How readily does oxygen stick? Working back from five growth pauses

A silicon surface waits in a molecular beam epitaxy chamber with the silicon shutter closed. Oxygen molecules strike it, and some of them stay. The task is to infer from measured oxygen densities what fraction stays, how much oxygen was there when the pause began, and how long a clean surface takes to receive one monolayer dose. Cover the text below each question until you have written down your own answer.

THE DATA

All readings, conditions and uncertainties here were made for this exercise and rounded as data are. The residual gas is O₂ at a pressure p = 10⁻⁸ Pa and a gas temperature T = 300 K. The molecular mass is m = 32 amu. Each reading comes from a separate pause of duration τ and gives the areal density n of oxygen atoms at its end.

τ in s      n in atoms per nm²
600      0.042
1200      0.065
1800      0.093
2400      0.120
3000      0.143

The errors of the readings are independent, have zero mean and share the standard deviation σ = 0.002 nm⁻². The pressure has a relative standard uncertainty of 0.1, and the temperature has a standard uncertainty of 5 K. These two errors are common to all pauses and independent of each other and of the reading errors. The durations are taken as exact.

THE MODEL

The gas is ideal, and the molecules that approach the surface have a Maxwellian velocity distribution at T. A molecule that strikes the surface sticks with a constant probability s. A sticking molecule leaves two atoms, each atom fills one site, and no oxygen leaves during a pause. Every pause starts with the same atom density n₀. The site density is assumed to be N_s = 7 nm⁻². The unknowns are s and n₀.

STEP 1. COUNT THE ARRIVALS

Predict: which component of the velocity decides how many molecules reach the surface per unit time?

The component v normal to the surface decides it, because motion along the surface brings no molecule closer. Let c be the number of gas molecules per volume and k the Boltzmann constant. Molecules with normal velocity between v and v + dv, counted positive towards the surface, contribute v times their density to the flux. Hence

J = c ∫₀^∞ v √(m/(2πkT)) exp(−mv²/(2kT)) dv = c √(kT/(2πm)).

The ideal gas law gives c = p/(kT), so

J = p/√(2πmkT).

This is the Hertz-Knudsen impingement rate, in molecules per area and time. For the stated conditions J = 2.69 × 10⁻⁴ nm⁻² s⁻¹.

Predict: the silicon wafer is hotter than the gas. Which temperature belongs in J?

The gas temperature does. The integral contains the velocities of arriving molecules, and the model assigns them the temperature T. The wafer temperature does not enter it.

STEP 2. TURN ARRIVALS INTO A STRAIGHT LINE

Predict: how does n depend on τ if s stays constant?

Each unit of area gains sJ molecules per unit time, and each molecule brings two atoms. The density therefore grows linearly:

n(τ) = n₀ + gτ, with g = 2sJ = 2sp/√(2πmkT).

Solved for the sticking probability, this reads

s = g √(2πmkT)/(2p).

Predict: could you skip the line and divide the first reading by its duration?

That quotient is n/τ = g + n₀/τ, apart from the reading error. It assigns the initial oxygen to the pause and, without reading error, exceeds g whenever n₀ is positive. Used in place of g, it would give s = 0.130. Keep this number for comparison with the fit.

STEP 3. FIT THE LINE

Least squares chooses n₀ and g to minimise

Q = Σ(nᵢ − n₀ − gτᵢ)².

Setting the derivative with respect to n₀ to zero gives n₀ = n̄ − gτ̄, where a bar marks the mean of the five values. Insert this and set the derivative with respect to g to zero. With S = Σ(τᵢ − τ̄)² the slope is

g = Σ(τᵢ − τ̄)(nᵢ − n̄)/S = Σ(τᵢ − τ̄)nᵢ/S.

The second form follows because the deviations τᵢ − τ̄ add up to zero.

Predict: one reading could be wrong without changing g. Which one?

It is the middle reading. Its duration equals τ̄ = 1800 s, so its weight in g is zero. It still affects n₀ through n̄.

The fit gives

g = 4.28 × 10⁻⁵ nm⁻² s⁻¹,
n₀ = 0.0155 nm⁻²,
s = 0.080.

The estimate from the first reading alone was larger than this s.

The five readings lie close to the fitted line, which meets the vertical axis above zero, at n₀, while the line from the origin through the first reading is steeper and passes above all the later ones. Plotted is the atom density n against the pause duration τ, for p = 10⁻⁸ Pa and T = 300 K.

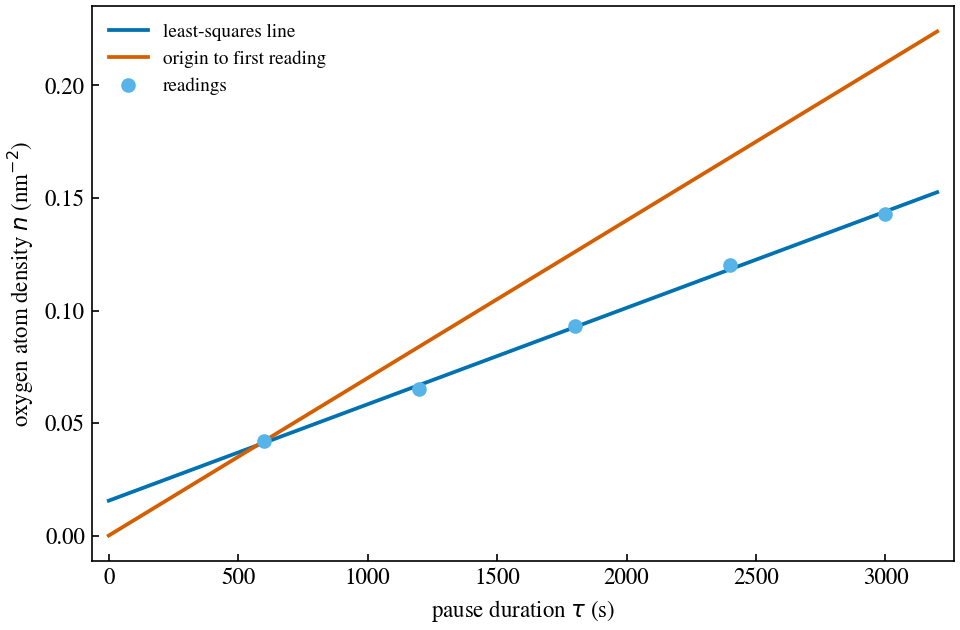

Before using the line, test it against the scatter. For a correct linear model, two fitted parameters and five independent errors of standard deviation σ, the expected minimum of Q/σ² is 5 − 2 = 3. The data give 2.08, which is below that expectation. The scatter about the line thus calls for no reading error larger than the stated σ.

STEP 4. CARRY THE READING ERRORS THROUGH

Predict: to reduce the error of g, is it better to place the durations close together or far apart?

The slope is a weighted sum of the readings with weights (τᵢ − τ̄)/S. Independent errors add their variances, so

u(g)² = σ² Σ(τᵢ − τ̄)²/S² = σ²/S.

Durations far apart make S large and the error small. Here u(g)/g = 0.025.

For n₀ = n̄ − gτ̄ we also need the covariance of n̄ and g. It is (σ²/5) Σ(τᵢ − τ̄)/S = 0. Therefore

u(n₀)² = σ²(1/5 + τ̄²/S),
cov(n₀, g) = −τ̄σ²/S.

The result is n₀ = 0.0155 ± 0.0021 nm⁻². Here and below, ± denotes one standard uncertainty. The negative covariance means that an error which makes the line too steep tends to make its intercept too low.

STEP 5. ADD PRESSURE AND TEMPERATURE

Predict: a relative error in p and an equal relative error in T both enter s. Which one counts more?

Take the logarithm of the formula for s and differentiate. To first order,

δs/s = δg/g − δp/p + δT/(2T).

The pressure enters with weight one and the temperature with weight one half. Because the three errors are independent,

[u(s)/s]² = [u(g)/g]² + [u(p)/p]² + [u(T)/(2T)]².

The three terms, before squaring, are:

slope: 0.025
pressure: 0.1
temperature: 0.0083

The pressure term is the largest, and the result is

s = 0.080 ± 0.008.

More readings at durations other than τ̄ would increase S and so reduce u(g). The pressure term would remain, because its error is common to all pauses.

STEP 6. FIND THE MONOLAYER TIME

One monolayer dose is the uptake of N_s atoms per area at the constant rate g, starting from a clean surface. The time it takes is

t₁ = N_s/g = N_s √(2πmkT)/(2sp).

The 2 is the number of sites filled per sticking molecule. For a gas whose sticking molecules fill one site each, the same argument gives t₁ = N_s √(2πmkT)/(sp).

Predict: the pressure is the largest source of error in s. Is it also the largest in t₁?

It does not contribute at all when t₁ refers to the pressure at which the data were taken. The slope already contains the product sp, and s and p enter t₁ only through this product. If the true pressure were twice the stated one, the inferred s would halve and t₁ would stay the same. With the assumed N_s held fixed, u(t₁)/t₁ = u(g)/g, and

t₁ = 45.4 ± 1.1 h.

An error in N_s would change t₁ in proportion and leave s unchanged. At another pressure p′, with the same s and T, the time is t₁p/p′. A constant scale error of the gauge cancels in this ratio.

Predict: is the surface full after t₁?

Under constant s it is, by the definition of the dose. Now change that premise. Let both atoms need an empty site, and let the filled sites be distributed at random. The sticking probability is then s(1 − θ)², where θ is the filled fraction and s belongs to the clean surface. The coverage obeys

dθ/dt = (1 − θ)²/t₁, so θ/(1 − θ) = t/t₁

for a clean start. At t = t₁ this gives θ = 1/2. The monolayer time thus measures a dose, and the sticking law decides the coverage which that dose produces.

STEP 7. USE THE RESULT TO SET A LIMIT

Return to constant s. Suppose that a pause must end before the filled fraction reaches θ_L = 0.01, with the initial oxygen included. The longest pause is

τ_L = (θ_L N_s − n₀)/g = 1272 s.

Predict: may you treat the errors of n₀ and g as independent here?

You may not, because their covariance, −τ̄σ²/S, is not zero. The derivatives are ∂τ_L/∂n₀ = −1/g and ∂τ_L/∂g = −τ_L/g. First-order propagation with the covariance gives

u(τ_L)² = [u(n₀)² + τ_L² u(g)² + 2τ_L cov(n₀, g)]/g².

Insert the expressions from Step 4. The terms in τ̄ and τ_L combine into a square:

u(τ_L) = (σ/g) √(1/5 + (τ_L − τ̄)²/S).

The value is 25 s. Leaving out the covariance would give 58 s, which overstates the error. The pressure uncertainty is absent again, since the limit applies at the pressure of the data.

WHAT THE FIVE READINGS DETERMINE

The intercept gives the initial oxygen n₀. The slope gives the product sp at known m and T, and an independent pressure value is needed to extract s from it. The monolayer time at the same pressure follows from the slope and the site density, without a separate value of s or p.